# Where does the Berry curvature come from when a breathing 1s orbital is put into the quantum action?

**Question.** I describe a two-electron ion by a product of two 1s orbitals with a common exponent $\zeta$. To let the ion breathe, I make $\zeta$ a function of time and require that the action

$$S=\int_{t_0}^{t_1}\langle\Psi|\,i\hbar\,\partial_t-\hat H\,|\Psi\rangle\,dt$$

be stationary. The time-derivative term drops out and I am left with $dE/d\zeta=0$, so nothing moves. What are the equations of motion for a general normalised $\Psi(q)$ with real parameters $q$, and what breathing frequency do they give? I am also puzzled by causality: the variation is fixed at the final time $t_1$, yet the response of the ion must depend on the past alone.

---

**Answer.** With real parameters $q_1,\dots,q_n$, the stationary action gives

$$\hbar\sum_j\Omega_{ij}\,\dot q_j=\frac{\partial E}{\partial q_i},\qquad \Omega_{ij}=-2\,\mathrm{Im}\,\langle\partial_i\Psi|\partial_j\Psi\rangle .$$

Your real orbital has $\Omega=0$. It needs a second parameter, which carries the current. The derivation below obtains the equations, their small oscillations, the breathing mode and its causal response.

## 1. Premises and conventions

- $\Psi(q)$ is normalised for every $q$ in the parameter region. It is twice continuously differentiable there, and derivatives may be taken inside the inner products.
- $\partial_i$ means $\partial/\partial q_i$, and a dot means $d/dt$. The inner product is antilinear in its left factor.
- $E(q,t)=\langle\Psi(q)|\hat H(t)|\Psi(q)\rangle$, with $\hat H$ Hermitian.
- The trial state moves so that $S$ is stationary under variations $\delta q_i(t)$ that vanish at $t_0$ and $t_1$.

## 2. The Lagrangian

The state depends on time through its parameters, so the chain rule gives $\partial_t\Psi=\sum_j\dot q_j\,\partial_j\Psi$. The integrand of $S$ becomes

$$L=\hbar\sum_j a_j(q)\,\dot q_j-E(q,t),\qquad a_j=i\langle\Psi|\partial_j\Psi\rangle .$$

The function $a_j$ is the Berry connection. It is real: differentiating $\langle\Psi|\Psi\rangle=1$ gives

$$0=\langle\partial_j\Psi|\Psi\rangle+\langle\Psi|\partial_j\Psi\rangle=2\,\mathrm{Re}\,\langle\Psi|\partial_j\Psi\rangle ,$$

so $\langle\Psi|\partial_j\Psi\rangle$ is imaginary, and $i$ times it is real.

## 3. The variation

Varying the first term of $L$ gives two contributions, one from $a_j(q)$ and one from the velocity:

$$\delta\Big(\hbar\sum_j a_j\dot q_j\Big)=\hbar\sum_{ij}(\partial_i a_j)\,\dot q_j\,\delta q_i+\hbar\sum_i a_i\,\delta\dot q_i .$$

Integrate the second contribution by parts and use $\dot a_i=\sum_j(\partial_j a_i)\dot q_j$. The result is

$$\delta S=\int_{t_0}^{t_1}\sum_i\delta q_i\Big[\hbar\sum_j(\partial_i a_j-\partial_j a_i)\dot q_j-\partial_iE\Big]dt+\hbar\Big[\sum_i a_i\,\delta q_i\Big]_{t_0}^{t_1}. \tag{1}$$

The boundary term vanishes for the stated variations. Since the $\delta q_i(t)$ are arbitrary in between, each square bracket under the integral must vanish:

$$\hbar\sum_j\Omega_{ij}\dot q_j=\partial_iE,\qquad \Omega_{ij}=\partial_i a_j-\partial_j a_i . \tag{2}$$

To bring $\Omega$ into the form quoted at the start, differentiate the connection:

$$\partial_i a_j=i\langle\partial_i\Psi|\partial_j\Psi\rangle+i\langle\Psi|\partial_i\partial_j\Psi\rangle .$$

The last term is symmetric in $i$ and $j$ and cancels in the difference. With $z=\langle\partial_i\Psi|\partial_j\Psi\rangle$ the remainder is

$$\Omega_{ij}=i(z-z^*)=i\,(2i\,\mathrm{Im}\,z)=-2\,\mathrm{Im}\,\langle\partial_i\Psi|\partial_j\Psi\rangle . \tag{3}$$

This is the Berry curvature in the sign convention set by $a_j=i\langle\Psi|\partial_j\Psi\rangle$.

## 4. What the structure implies

**Phase convention.** Replace $\Psi$ by $e^{i\lambda(q)}\Psi$ with a real, twice continuously differentiable $\lambda$. Then $a_j$ becomes $a_j-\partial_j\lambda$. The mixed derivatives of $\lambda$ cancel in $\Omega_{ij}$, and $E$ does not change. Equation (2) is therefore independent of the phase convention.

**Energy.** If $\hat H$ does not depend on time, then

$$\dot E=\sum_i\dot q_i\,\partial_iE=\hbar\sum_{ij}\dot q_i\,\Omega_{ij}\,\dot q_j=0,$$

because $\Omega$ is antisymmetric.

**Your frozen orbital.** For one parameter, antisymmetry gives $\Omega_{11}=0$, and (2) reduces to $dE/d\zeta=0$. More generally,

$$\det\Omega=\det\Omega^T=\det(-\Omega)=(-1)^n\det\Omega,$$

so $\Omega$ is singular for every odd $n$. A family of real wave functions has $\Omega=0$ for any $n$, since then $\langle\partial_i\Psi|\partial_j\Psi\rangle$ is real.

**Initial values.** Where $\Omega$ is invertible, (2) reads $\dot q=\hbar^{-1}\Omega^{-1}\nabla E$. This is a first-order system, and $q(t_0)$ determines its solution when the right-hand side is continuous in time and continuously differentiable in $q$. The condition at $t_1$ was used to remove a boundary term from (1); it is not a datum for solving (2).

## 5. Small oscillations

Let $\hat H$ be time-independent and let $q^0$ be a stationary point, $\nabla E(q^0)=0$. Write $q=q^0+x$ and define the Hessian $K_{ij}=\partial_i\partial_jE(q^0)$. The gradient is $Kx$ to first order. The velocity $\dot x$ is itself of first order, so $\Omega$ may be evaluated at $q^0$:

$$\hbar\,\Omega\,\dot x=Kx .$$

Insert $x=\mathrm{Re}(u\,e^{-i\omega t})$. The coefficients are real, so it suffices that the complex exponential solves the equation. This gives $-i\hbar\omega\,\Omega u=Ku$, and a nonzero $u$ exists when

$$\boxed{\det(K+i\hbar\omega\,\Omega)=0.} \tag{4}$$

If $K$ is positive definite, each root is real. Multiplication by $u^\dagger$ gives

$$u^\dagger Ku=\hbar\omega\;u^\dagger(-i\Omega)u .$$

The left side is positive. The matrix $-i\Omega$ is Hermitian, so the factor multiplying $\hbar\omega$ is real, and it cannot vanish. Hence $\omega$ is real. Transposing the matrix in (4) changes the sign of $\Omega$ and preserves the determinant, so the roots come in pairs $\pm\omega$.

## 6. The breathing two-electron ion

From here on I use atomic units, $\hbar=m_e=e^2/(4\pi\varepsilon_0)=1$. The nucleus has charge $Z>5/16$ and is fixed, and the Hamiltonian is nonrelativistic:

$$\hat H=\sum_{k=1}^{2}\Big(-\tfrac12\nabla_k^2-\frac{Z}{r_k}\Big)+\frac1{r_{12}} .$$

The electrons form a spin singlet, whose constant spin factor drops out. The spatial function is $\Psi=\phi(r_1)\phi(r_2)$ with

$$\phi(r)=\sqrt{\frac{\zeta^3}{\pi}}\;e^{-\zeta r}\,e^{i\beta r^2/2}.$$

The phase gives a velocity field $\nabla(\beta r^2/2)=\beta\mathbf r$, which is a uniform dilation. The parameters are $q=(\zeta,\beta)$.

**Moments.** The radial density is $4\zeta^3r^2e^{-2\zeta r}$. The integral $\int_0^\infty r^me^{-2\zeta r}dr=m!/(2\zeta)^{m+1}$ gives

$$\langle r^{-1}\rangle=\zeta,\quad \langle r\rangle=\frac{3}{2\zeta},\quad \langle r^2\rangle=\frac{3}{\zeta^2},\quad \langle r^3\rangle=\frac{15}{2\zeta^3}.$$

**One-electron energy.** From $\partial_r\phi=(-\zeta+i\beta r)\phi$ follows $|\nabla\phi|^2=(\zeta^2+\beta^2r^2)|\phi|^2$. The kinetic energy per electron is half the integral of this, $\tfrac12\zeta^2+\tfrac32\beta^2/\zeta^2$. The nuclear attraction per electron is $-Z\zeta$.

**Repulsion.** The potential of one electron's spherical density is the sum of an inner and an outer part:

$$v(r)=\frac1r\int_0^r4\zeta^3x^2e^{-2\zeta x}dx+\int_r^\infty4\zeta^3x\,e^{-2\zeta x}dx=\frac1r-\Big(\zeta+\frac1r\Big)e^{-2\zeta r}.$$

Averaging over the other electron gives

$$\langle r_{12}^{-1}\rangle=\zeta-4\zeta^3\int_0^\infty(\zeta r^2+r)e^{-4\zeta r}dr=\zeta-\frac{\zeta}{8}-\frac{\zeta}{4}=\frac58\,\zeta .$$

**Total energy.** Two one-electron terms and the repulsion add up to

$$E(\zeta,\beta)=\zeta^2-2\zeta_0\zeta+\frac{3\beta^2}{\zeta^2},\qquad \zeta_0=Z-\frac5{16}. \tag{5}$$

The minimum lies at $\zeta=\zeta_0$, $\beta=0$, with energy $-\zeta_0^2$. The Hessian there is diagonal, with $K_{\zeta\zeta}=2$ and $K_{\beta\beta}=6/\zeta_0^2$.

**Curvature.** The parameter derivatives are

$$\partial_\zeta\Psi=\Big(\frac3\zeta-r_1-r_2\Big)\Psi,\qquad \partial_\beta\Psi=\frac i2(r_1^2+r_2^2)\Psi .$$

Their overlap contains the average of a product:

$$\langle\partial_\zeta\Psi|\partial_\beta\Psi\rangle=\frac i2\Big[\frac3\zeta\,2\langle r^2\rangle-2\langle r^3\rangle-2\langle r\rangle\langle r^2\rangle\Big]=\frac i2\,\frac{18-15-9}{\zeta^3}=-\frac{3i}{\zeta^3}.$$

By (3), $\Omega_{\zeta\beta}=-\Omega_{\beta\zeta}=6/\zeta^3$.

**Frequency.** Condition (4) becomes

$$\det\begin{pmatrix}2&6i\omega/\zeta_0^3\\-6i\omega/\zeta_0^3&6/\zeta_0^2\end{pmatrix}=\frac{12}{\zeta_0^2}-\frac{36\,\omega^2}{\zeta_0^6}=0 .$$

The positive root is

$$\boxed{\omega=\frac{\zeta_0^2}{\sqrt3}=\frac{(Z-5/16)^2}{\sqrt3}} \tag{6}$$

in units of $E_h/\hbar$.

## 7. The motion at finite amplitude

Equation (2) with (5) and the curvature gives

$$\frac6{\zeta^3}\dot\beta=2(\zeta-\zeta_0)-\frac{6\beta^2}{\zeta^3},\qquad -\frac6{\zeta^3}\dot\zeta=\frac{6\beta}{\zeta^2}.$$

The second equation is $\dot\zeta=-\beta\zeta$. This agrees with the continuity equation: for $n=(\zeta^3/\pi)e^{-2\zeta r}$ one finds

$$\nabla\cdot(n\beta\mathbf r)=\beta(3-2\zeta r)n=\beta\zeta\,\partial_\zeta n=-\partial_tn .$$

Introduce the length $s=1/\zeta$. Then $\dot s=\beta s$, and a second derivative gives $\ddot s=s(\dot\beta+\beta^2)$. The first equation of motion supplies $\dot\beta+\beta^2=\zeta^3(\zeta-\zeta_0)/3$, hence

$$\ddot s=\frac13\Big(\frac1{s^3}-\frac{\zeta_0}{s^2}\Big). \tag{7}$$

This has the form of the radial Kepler equation. Start at rest, $\beta=0$, with exponent $(1+e)\zeta_0$ and $0<e<1$. The solution in terms of an angle $\theta$ is

$$s=\frac{1-e\cos\theta}{\zeta_0(1-e^2)},\qquad t=\frac{\sqrt3\,(\theta-e\sin\theta)}{\zeta_0^2(1-e^2)^{3/2}} .$$

To verify it, divide $ds/d\theta$ by $dt/d\theta$:

$$\dot s=\frac{\zeta_0\sqrt{1-e^2}}{\sqrt3}\,\frac{e\sin\theta}{1-e\cos\theta}.$$

In terms of $s$, (5) is $E=3\dot s^2+s^{-2}-2\zeta_0s^{-1}$. Insertion gives

$$E=\zeta_0^2(1-e^2)\,\frac{e^2\sin^2\theta+1-e^2-2(1-e\cos\theta)}{(1-e\cos\theta)^2}=-\zeta_0^2(1-e^2).$$

The energy is constant along the curve. Setting its time derivative to zero and dividing by $6\dot s$ yields (7) wherever $\dot s\ne0$, and continuity extends it to the turning points. One cycle is $\theta\to\theta+2\pi$, so the period is

$$T(e)=\frac{2\pi\sqrt3}{\zeta_0^2(1-e^2)^{3/2}} . \tag{8}$$

For $e\to0$ it becomes $2\pi/\omega$ with the frequency (6).

How does the breathing change when its amplitude is no longer small? The plot shows the length $s$, in units of its value $1/\zeta_0$ at the energy minimum, against time in units of the small-amplitude period $2\pi/\omega$, for an ion released at rest with exponent $(1+e)\zeta_0$; in these units the curves do not depend on $Z$. As $e$ grows, the period lengthens and the ion swings farther outward than inward from the minimum.

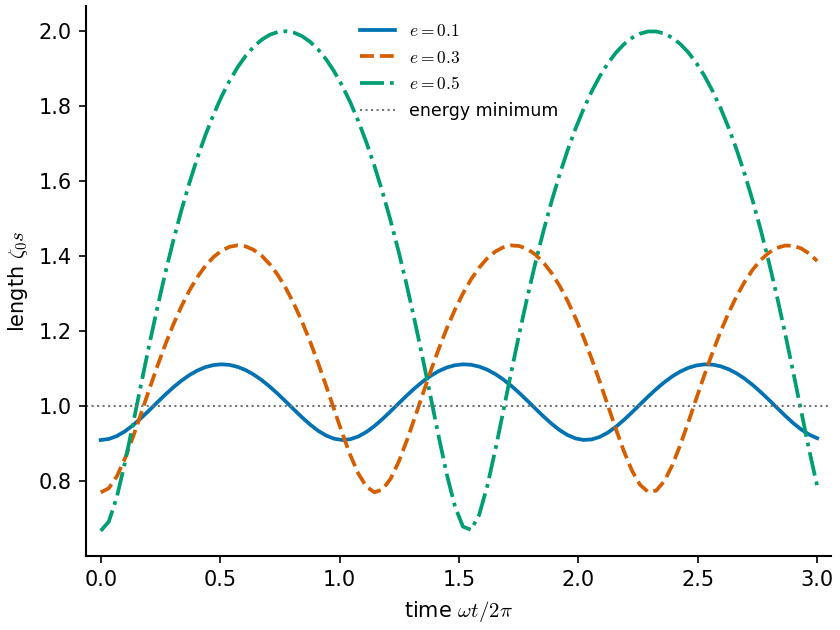

## 8. Causality

Add the perturbation $\tfrac12g(t)(1/r_1+1/r_2)$. Its average is $g(t)\zeta$, so $E$ gains this term. Let the ion be at its minimum at $t_0$ and write $x=\zeta-\zeta_0$. To first order in $g$,

$$\frac6{\zeta_0^3}\dot\beta=2x+g,\qquad \dot x=-\zeta_0\beta .$$

Eliminating $\beta$ gives $\ddot x+\omega^2x=-\zeta_0^4g/6$. With $x=\dot x=0$ at $t_0$ the solution is

$$x(t)=\int_{t_0}^{t}\chi(t,t')\,g(t')\,dt',\qquad \chi(t,t')=-\frac{\zeta_0^2}{2\sqrt3}\sin\omega(t-t')\quad(t>t'),$$

and $\chi(t,t')=0$ for $t<t'$. The response is retarded.

The paradox arises as follows. Let $W[g]$ be the action evaluated on the solution that belongs to $g$. If $\delta W/\delta g(t)$ were $-\zeta(t)$, then $\chi(t,t')$ would be minus a second functional derivative and hence symmetric in $t$ and $t'$, which contradicts retardation.

Equation (1) shows what is missing. A change of $g$ changes the state at $t_1$, so the boundary term survives:

$$\frac{\delta W}{\delta g(t)}=-\zeta(t)+\sum_i a_i\,X_i(t),\qquad X_i(t)=\frac{\delta q_i(t_1)}{\delta g(t)},$$

with $a_i$ taken at $q(t_1)$. Differentiate once more with respect to $g(t')$ and subtract the same expression with $t$ and $t'$ exchanged. The second derivatives of $q_i(t_1)$ are symmetric and cancel, while the derivatives of $a_i$ combine into the curvature:

$$0=-\chi(t,t')+\chi(t',t)-\sum_{ij}X_i(t)\,\Omega_{ij}\,X_j(t'). \tag{9}$$

For the ion at $g=0$, the linear solution gives

$$X_\zeta(t)=-\frac{\zeta_0^2}{2\sqrt3}\sin\omega(t_1-t),\qquad X_\beta(t)=\frac{\zeta_0^3}{6}\cos\omega(t_1-t).$$

The sum in (9) is then

$$\frac6{\zeta_0^3}\big[X_\zeta(t)X_\beta(t')-X_\beta(t)X_\zeta(t')\big]=\frac{\zeta_0^2}{2\sqrt3}\sin\omega(t-t').$$

For $t>t'$ this equals $-\chi(t,t')$, and (9) is satisfied. The second derivative of $W$ is symmetric, the response is retarded, and the Berry curvature at the final time accounts for the difference.

## 9. Numerical illustration: Li⁺

For Li⁺, $Z=3$. The optimal exponent is $\zeta_0=$ 2.6875 in units of $1/a_0$, and the energy at the minimum is −7.2227 $E_h$. The root-mean-square distance of an electron from the nucleus is $\sqrt3\,a_0/\zeta_0=$ 0.341 Å.

Equation (6) gives a breathing quantum $\hbar\omega=$ 4.170 $E_h$, which is 113.5 eV. The small-amplitude period is $2\pi/\omega=$ 0.0364 fs.

Now release the ion at rest with an exponent larger than $\zeta_0$ by the fraction $e=$ 0.1. Equation (8) gives a period of 0.0370 fs, longer than the small-amplitude value by 1.52 percent. These values belong to the two-parameter model with the Hamiltonian of section 6.